\appendix
\section{Force constants and stress of a crystal with central pair forces}

The crystal is an infinite Bravais lattice of classical atoms, with one atom per primitive cell of volume $\Omega$. Atom $l$ sits at $\mathbf r_l=\mathbf R_l+\mathbf u_l$, where $\mathbf R_l$ is a lattice vector and $\mathbf u_l$ a small displacement. The potential energy is
\begin{equation}
U=\tfrac12\sum_{l\neq l'}V(|\mathbf r_l-\mathbf r_{l'}|),
\label{eq:U}
\end{equation}
where $V$ is twice differentiable and all lattice sums converge absolutely. Primes on $V$ denote derivatives with respect to distance, $a$ and $b$ as subscripts denote Cartesian components, and sums over $\mathbf R$ leave out $\mathbf R=0$. Stress is positive in tension, so a hydrostatic pressure $P$ means $\sigma_{ab}=-P\delta_{ab}$.

\subsection*{Problem 1: Force constants of one pair}

Find $\Phi_{ab}(\mathbf R)=\partial^2U/\partial u_a\partial u'_b$ at zero displacement for two different atoms, where $\mathbf u$ belongs to the atom at the origin and $\mathbf u'$ to the atom at $\mathbf R$. Identify the radial and tangential parts.

\paragraph{Solution.}
The double sum in Eq.~(\ref{eq:U}) counts the pair twice, and the factor $\tfrac12$ reduces this to one term $V(r)$ with $\mathbf r=\mathbf R+\mathbf u'-\mathbf u$. Hence $\partial/\partial u'_b=\partial/\partial r_b$ and $\partial/\partial u_a=-\partial/\partial r_a$. The first derivative is $\partial V/\partial r_b=V'r_b/r$. Differentiating again gives
\begin{equation}
\frac{\partial^2V}{\partial r_a\partial r_b}
=V''\frac{r_ar_b}{r^2}+V'\left(\frac{\delta_{ab}}{r}-\frac{r_ar_b}{r^3}\right).
\end{equation}
With the minus sign from $\partial/\partial u_a$, and at $\mathbf r=\mathbf R$,
\begin{equation}
\Phi_{ab}(\mathbf R)=-\left[\left(V''-\frac{V'}{R}\right)\frac{R_aR_b}{R^2}+\frac{V'}{R}\,\delta_{ab}\right].
\label{eq:phi}
\end{equation}
Applied to a vector along $\mathbf R$, this matrix gives the factor $-V''(R)$. Applied to a vector perpendicular to $\mathbf R$, it gives $-V'(R)/R$. The bond therefore has a radial constant $\alpha=V''(R)$ and a tangential constant $\beta=V'(R)/R$. A bond that carries a force has $\beta\neq0$: it is negative if the pair repels and positive if the pair attracts.

A common displacement of all atoms leaves $U$ unchanged, which fixes the remaining constant as $\Phi_{ab}(0)=-\sum_{\mathbf R}\Phi_{ab}(\mathbf R)$.

\subsection*{Problem 2: Forces at an arbitrary lattice constant}

Show that the force on each atom of the undisplaced lattice vanishes, whatever the lattice constant and the values of $V'$.

\paragraph{Solution.}
The neighbour at $\mathbf R$ pulls the atom at the origin with a force $V'(R)\mathbf R/R$. The total force is
\begin{equation}
F_a=\sum_{\mathbf R}V'(R)\frac{R_a}{R}=\sum_{\mathbf R}\beta(R)\,R_a .
\end{equation}
Every Bravais lattice contains $-\mathbf R$ along with $\mathbf R$. The two terms have the same $\beta$ and opposite $R_a$, so they cancel and $F_a=0$. A homogeneous strain turns a Bravais lattice into another Bravais lattice, and the argument holds there as well. Vanishing forces thus place no condition on the tangential constants. Such a condition has to come from the stress.

\subsection*{Problem 3: Stress}

Apply the homogeneous strain $R_a\to R_a+\sum_b\epsilon_{ab}R_b$ with symmetric $\epsilon_{ab}$. Find the stress from the first-order change of the energy per cell, $\delta E=\Omega\sum_{ab}\sigma_{ab}\epsilon_{ab}$.

\paragraph{Solution.}
The energy per cell is $E=\tfrac12\sum_{\mathbf R}V(R)$. From $R^2=\sum_aR_a^2$ the change of length is $\delta R=\sum_{ab}\epsilon_{ab}R_aR_b/R$ to first order. This expression is even in $\mathbf R$, so the bonds $\mathbf R$ and $-\mathbf R$ add here, whereas they cancelled in the force. Therefore
\begin{equation}
\delta E=\frac12\sum_{\mathbf R}V'(R)\sum_{ab}\frac{R_aR_b}{R}\,\epsilon_{ab},
\end{equation}
and comparison with the definition of stress gives
\begin{equation}
\sigma_{ab}=\frac{1}{2\Omega}\sum_{\mathbf R}V'(R)\frac{R_aR_b}{R}
=\frac{1}{2\Omega}\sum_{\mathbf R}\beta(R)\,R_aR_b .
\label{eq:stress}
\end{equation}
The stress contains the same tangential constants as Eq.~(\ref{eq:phi}). Zero stress is a linear relation among the $\beta$ of different shells, and it does not require each $\beta$ to vanish.

\subsection*{Problem 4: The condition for an fcc crystal}

Let $V$ act between first, second and third neighbours of an fcc crystal with cubic lattice constant $a$. This set of bonds is kept when the crystal is strained. Write the stress condition at pressure $P$ in terms of $\beta_1,\beta_2,\beta_3$.

\paragraph{Solution.}
The three shells contain 12, 6 and 24 atoms at $R^2=a^2/2$, $a^2$ and $3a^2/2$. Cubic symmetry makes the sum of $R_aR_b$ over a shell equal to $\delta_{ab}/3$ times the sum of $R^2$. With $\Omega=a^3/4$, Eq.~(\ref{eq:stress}) becomes
\begin{equation}
-P=\frac{1}{6\Omega}\left(6a^2\beta_1+6a^2\beta_2+36a^2\beta_3\right)
=\frac4a\left(\beta_1+\beta_2+6\beta_3\right),
\end{equation}
or
\begin{equation}
\beta_1+\beta_2+6\beta_3=-\frac{Pa}{4}.
\label{eq:rule}
\end{equation}
One tangential constant follows from the other two and the pressure. If the interaction ended at the first shell, the condition would read $\beta_1=-Pa/4$, and the tangential constant would vanish at $P=0$. With several shells, repulsion in one can balance attraction in another.

\subsection*{Problem 5: A Lennard-Jones fit for nickel}

Take $V(r)=4\varepsilon[(s/r)^{12}-(s/r)^6]$ on the three shells of Problem 4. Fix $\varepsilon$ and $s$ by an assumed lattice constant $a_0=3.5$~\AA{} at zero pressure and by the compiled bulk modulus of fcc Ni at 0~K, $B_0=187.6$~GPa (listed by Changle Li, 2021). Find the lattice constant of this static model at $P=5$~GPa.

\paragraph{Solution.}
Let $d=a/\sqrt2$ be the nearest-neighbour distance. The shells $m=1,2,3$ lie at $\sqrt m\,d$ and contain $z_m=12,6,24$ atoms. With $S_p=\sum_mz_m\,m^{-p/2}$, the energy per atom is
\begin{equation}
E=2\varepsilon\left[S_{12}\left(\frac sd\right)^{12}-S_6\left(\frac sd\right)^6\right],
\end{equation}
where $S_6=13.639$ and $S_{12}=12.127$. Setting $dE/dd=0$ at $d_0=a_0/\sqrt2$ gives $(s/d_0)^6=S_6/(2S_{12})$. In terms of $\lambda=a/a_0$ the energy is then
\begin{equation}
E=E_0\left(\lambda^{-12}-2\lambda^{-6}\right),\qquad E_0=\frac{\varepsilon S_6^2}{2S_{12}} .
\end{equation}
The volume per atom is $\Omega=\Omega_0\lambda^3$ with $\Omega_0=a_0^3/4$, so
\begin{equation}
P=-\frac{dE}{d\Omega}=\frac{4E_0}{\Omega_0}\left(\lambda^{-15}-\lambda^{-9}\right).
\end{equation}
The bulk modulus $-\Omega\,dP/d\Omega=-(\lambda/3)\,dP/d\lambda$ at $\lambda=1$ is $B_0=8E_0/\Omega_0$. It follows that
\begin{equation}
\varepsilon=\frac{S_{12}B_0\Omega_0}{4S_6^2},\qquad
P=\frac{B_0}{2}\left(\lambda^{-15}-\lambda^{-9}\right).
\label{eq:eos}
\end{equation}
The numbers are $\varepsilon=0.205$~eV and $s=2.25$~\AA.

For $0<\lambda\le1$ the bracket in Eq.~(\ref{eq:eos}) falls steadily from infinity to zero, and for $\lambda>1$ it is negative. A positive pressure therefore has one solution. At $5$~GPa it is $\lambda=0.99197$, which gives $a=3.472$~\AA.

\subsection*{Problem 6: Force constants and a phonon under pressure}

Evaluate the force constants of the model at zero pressure and at $5$~GPa, and check Eq.~(\ref{eq:rule}). Then find the frequency of the transverse phonon at $\mathbf q=(2\pi/a)(1,0,0)$ under pressure, for an atomic mass $M=58.69$~amu. What error results if $\beta_1$ is taken from the zero-stress condition although the crystal is loaded?

\paragraph{Solution.}
Differentiating the potential gives
\begin{equation}
\begin{aligned}
\alpha&=\frac{24\varepsilon}{r^2}\left[26\left(\frac sr\right)^{12}-7\left(\frac sr\right)^6\right],\\
\beta&=\frac{24\varepsilon}{r^2}\left[\left(\frac sr\right)^6-2\left(\frac sr\right)^{12}\right].
\end{aligned}
\end{equation}
At the shell distances for the two pressures, the constants in N/m are:

\begin{center}
\begin{tabular}{lrrrr}
 & \multicolumn{2}{c}{$P=0$} & \multicolumn{2}{c}{$P=5$ GPa}\\
Shell & $\alpha$ & $\beta$ & $\alpha$ & $\beta$\\
\hline
1 & $55.0$ & $-0.901$ & $64.3$ & $-1.39$\\
2 & $-2.33$ & $0.388$ & $-2.45$ & $0.410$\\
3 & $-0.576$ & $0.0854$ & $-0.612$ & $0.0909$\\
\end{tabular}
\end{center}

At zero pressure the first shell repels and the other two attract, with $\beta_1=-(\beta_2+6\beta_3)$. Under pressure $\beta_1$ becomes more negative, and the combination $\beta_1+\beta_2+6\beta_3$ equals $-0.434$~N/m. This is the value of $-Pa/4$ at the compressed lattice constant. The force on each atom is zero in both states.

The first-shell constant $\beta_1$ and the value $-(\beta_2+6\beta_3)$ from the zero-stress condition coincide at $P=0$ and separate steadily under load, with $\beta_1$ the more negative by $Pa/4$. Both are plotted against pressure, with the lattice constant following Eq.~(\ref{eq:eos}) and with $\varepsilon$ and $s$ held at the values fitted in Problem 5.

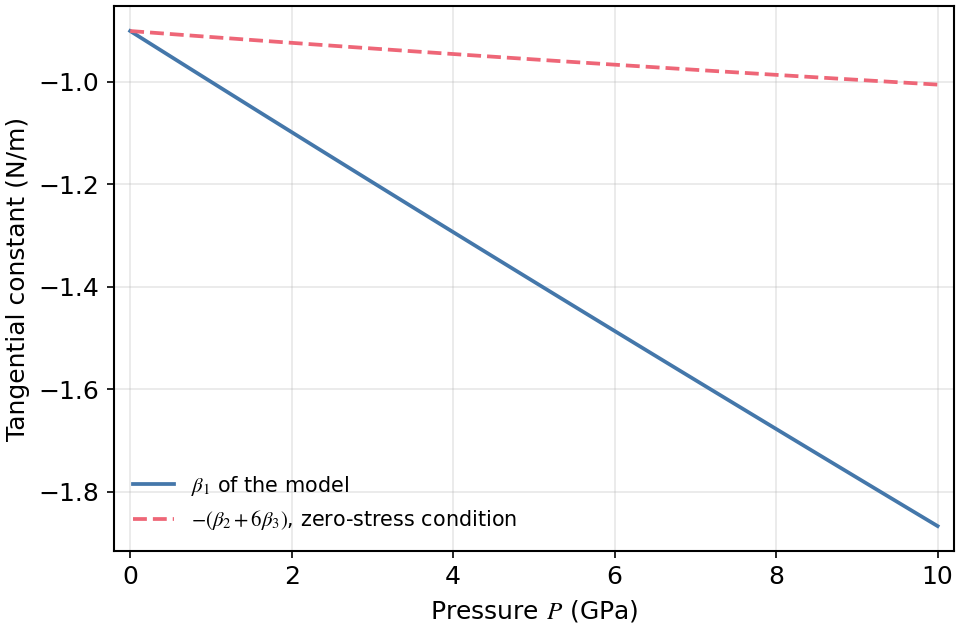

For the phonon, the dynamical matrix follows from Eq.~(\ref{eq:phi}) and the constant $\Phi_{ab}(0)$ of Problem 1:
\begin{equation}
D_{ab}(\mathbf q)=-\frac1M\sum_{\mathbf R}\Phi_{ab}(\mathbf R)\left[1-\cos(\mathbf q\cdot\mathbf R)\right].
\end{equation}
At the chosen $\mathbf q$ the bracket is 2 if $R_x$ is an odd multiple of $a/2$, and zero otherwise. It does not depend on $R_y$ or $R_z$, so reflection of these components removes the off-diagonal elements, and the $y$ direction is a polarization. Eight first neighbours contribute, with $\sum R_y^2/R^2=2$. No second neighbour does. Sixteen third neighbours contribute, with $\sum R_y^2/R^2=20/3$. Hence
\begin{equation}
M\omega_T^2=4\alpha_1+12\beta_1+\frac83\left(5\alpha_3+7\beta_3\right).
\label{eq:wt}
\end{equation}
At $5$~GPa the model gives $\omega_T/2\pi=7.799$~THz.

If the zero-stress condition were used in the loaded crystal, $\beta_1$ would be replaced by $-(\beta_2+6\beta_3)$. By Eq.~(\ref{eq:rule}) this value is too large by $Pa/4$. With the other constants unchanged, Eq.~(\ref{eq:wt}) then overestimates $M\omega_T^2$ by
\begin{equation}
12\cdot\frac{aP}{4}=3aP,
\end{equation}
which is $2.23$\% of its value here, and the frequency would come out as $7.885$~THz. The stress condition to impose on the tangential constants is the one for the actual pressure. These constants and frequencies belong to the Lennard-Jones model with its assumed lattice constant and three shells.